Dear colleague,

The exponent U − E_g for the threading density in a graded SiGe buffer rests on a driving strain that stays the same when the growth temperature changes. If the strain is allowed to settle by itself, the temperature dependence acquires a correction. I derive it here and evaluate it for transport-limited growth at 900 °C, with E_g = 0.

Where the assumption enters

Let f be the magnitude of the mismatch between the alloy being deposited and the substrate, and g = df/dh its increase per thickness. The growth rate is R. Dislocations relieve a part δ of the mismatch, so the driving strain is ε = f − δ. In steady state ε does not change with time, and therefore

dδ/dt = gR.

Let ρ be the number of threading segments per area, all of them mobile, and v their glide speed along the interface. Each segment lays down misfit line at the rate v, so the misfit length per area grows at the rate ρv. Half of this length lies in each of two perpendicular directions. With b the in-plane edge component of the Burgers vector, perpendicular to the line, the relief rate is bρv/2. Hence

ρ = 2gR/(bv).   (1)

Now write β = 1/kT and take

v = V (ε/ε₀)^m exp(−Uβ),   R = R₀ exp(−E_g β),

where ε₀ is a fixed reference strain and V, R₀, m, U and E_g are constants over the temperatures and compositions considered. I define the apparent energy as E_app = d ln ρ/dβ at fixed g. A positive E_app means that hotter growth lowers the density. Equation (1) gives

E_app = U − E_g − m d ln ε/dβ.   (2)

The assumption enters in the last term. Fixed strain sets it to zero and leaves U − E_g.

What sets the strain

Equation (1) is one condition on two unknowns, ρ and ε. The second condition is that the number of threads be steady as well. Let sources create threads at the rate per area

S = N (ε/ε₀)^p exp(−Qβ),

and let gliding threads annihilate in pairs at the rate cρ²v, where c is a capture length. I take N, p, Q and c as constants too. Setting S = cρ²v and using (1) for ρv gives

ρ = bS/(2cgR).   (3)

Equating (1) and (3) determines the strain:

(ε/ε₀)^(p+m) = [4c g²R²/(b²VN)] exp[(U + Q)β].

Since R² contributes −2E_g to the exponent,

d ln ε/dβ = (U + Q − 2E_g)/(p + m).   (4)

For U + Q > 2E_g, cooler growth therefore runs at a higher strain. The higher strain speeds up glide and so counteracts the thermal slowing, which by (2) lowers E_app below U − E_g.

The correction

Put (4) into (2) and write λ = m/p, the strain exponent of glide divided by that of the sources:

E_app = U − E_g − [λ/(1 + λ)] (U + Q − 2E_g).   (5)

To first order in λ this is

E_app ≈ U − E_g − λ(U + Q − 2E_g).

The fixed-strain result is the limit λ → 0: sources so steep in strain that a minute change of ε restores the balance. At finite λ the first-order correction is larger than the full one by the factor 1 + λ.

The sign criterion changes with it. From (5), hotter growth lowers the density if

U − E_g > λ(Q − E_g).

Comparing U with E_g alone no longer decides the matter, because the activation energy of the sources takes part.

Size at 900 °C

With E_g = 0, growth takes no share in the temperature dependence, and (5) becomes

E_app = U − [λ/(1 + λ)] (U + Q).

For a model buffer I assume U = 2.2 eV, Q = 2.6 eV, m = 1 and p = 8. The results below belong to this model. They are:

Fixed-strain energy: 2.2 eV
First-order correction: −0.600 eV
Full correction: −0.533 eV
Corrected energy E_app: 1.67 eV

The full correction takes away 24 % of the fixed-strain energy. The criterion for hotter growth to lower the density is now U > λQ, and the model satisfies it.

E_app is plotted against λ for E_g = 0, with U = 2.2 eV and Q = 2.6 eV held fixed. The full result and the first-order one both start from the fixed-strain energy at λ = 0 and separate as λ grows. The full result changes sign at λ = U/Q = 0.846, whereas the first-order line already does so at λ = 0.458.

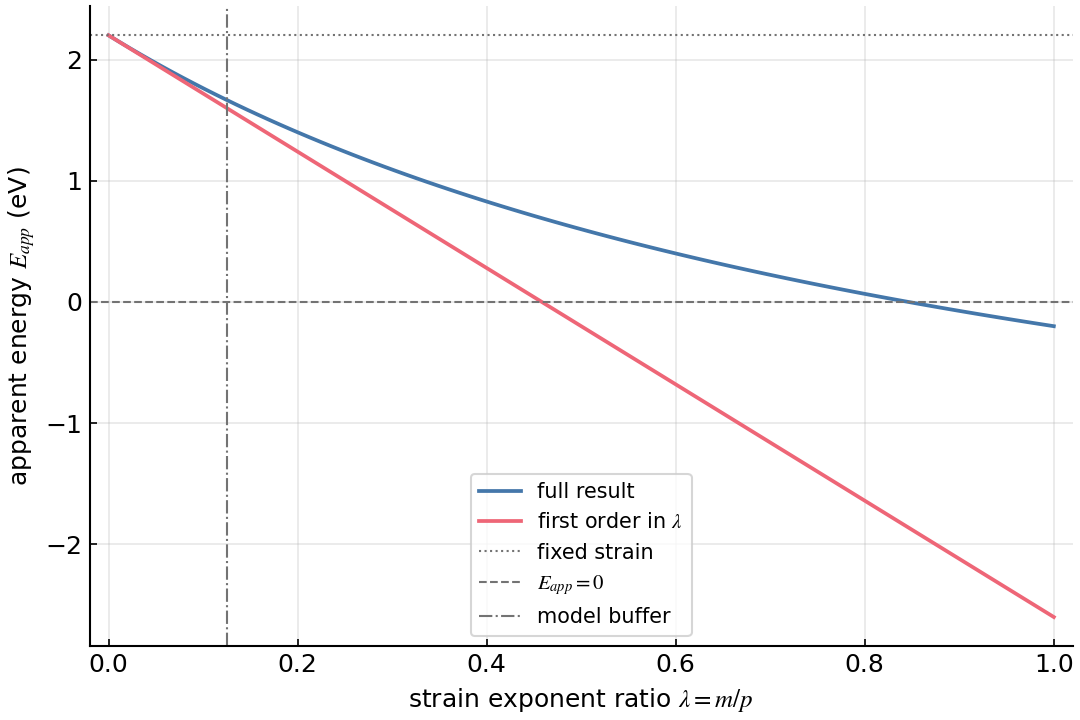

The correction depends on the assumed steepness of the sources. With the other parameters unchanged, the full correction is −0.960 eV for an assumed p = 4 and −0.282 eV for an assumed p = 16.

In terms of density, compare growth at 900 °C with growth at 850 °C, at the same R and g. At fixed strain, the cooler run has 2.63 times the threading density of the hotter one. With the strain free to settle, the factor is 2.08, while the driving strain itself is higher by a factor of 1.26. An Arrhenius fit to such a pair of densities returns E_app. Reading that slope as the glide energy would underestimate U by the full correction.

If E_g is near zero rather than zero, (5) shows how it enters: a small E_g changes E_app by −nE_g, where

n = (1 − λ)/(1 + λ).

A check you can make at one temperature

The same n governs the response to growth rate. Hold T and g fixed and change R through the precursor supply, on the premise that the supply leaves V, N, c and the exponents unchanged. Equations (1) and (3) then give

ρ ∝ R^n.

Fixed strain would give n = 1. In the model, n = 0.778, so doubling R multiplies the density by 1.71, against a factor of 2 at fixed strain.

A measured n also supplies the correction without separate values of m and p. Since λ/(1 + λ) = (1 − n)/2, equation (5) reads

E_app = U − E_g − (1 − n)(U + Q − 2E_g)/2.

So before you read a glide energy from the temperature series, plot ln ρ against ln R at 900 °C. Within the premises above, the shortfall of that slope from 1, multiplied by (U + Q)/2, is the amount to add to the measured E_app to recover U when E_g = 0.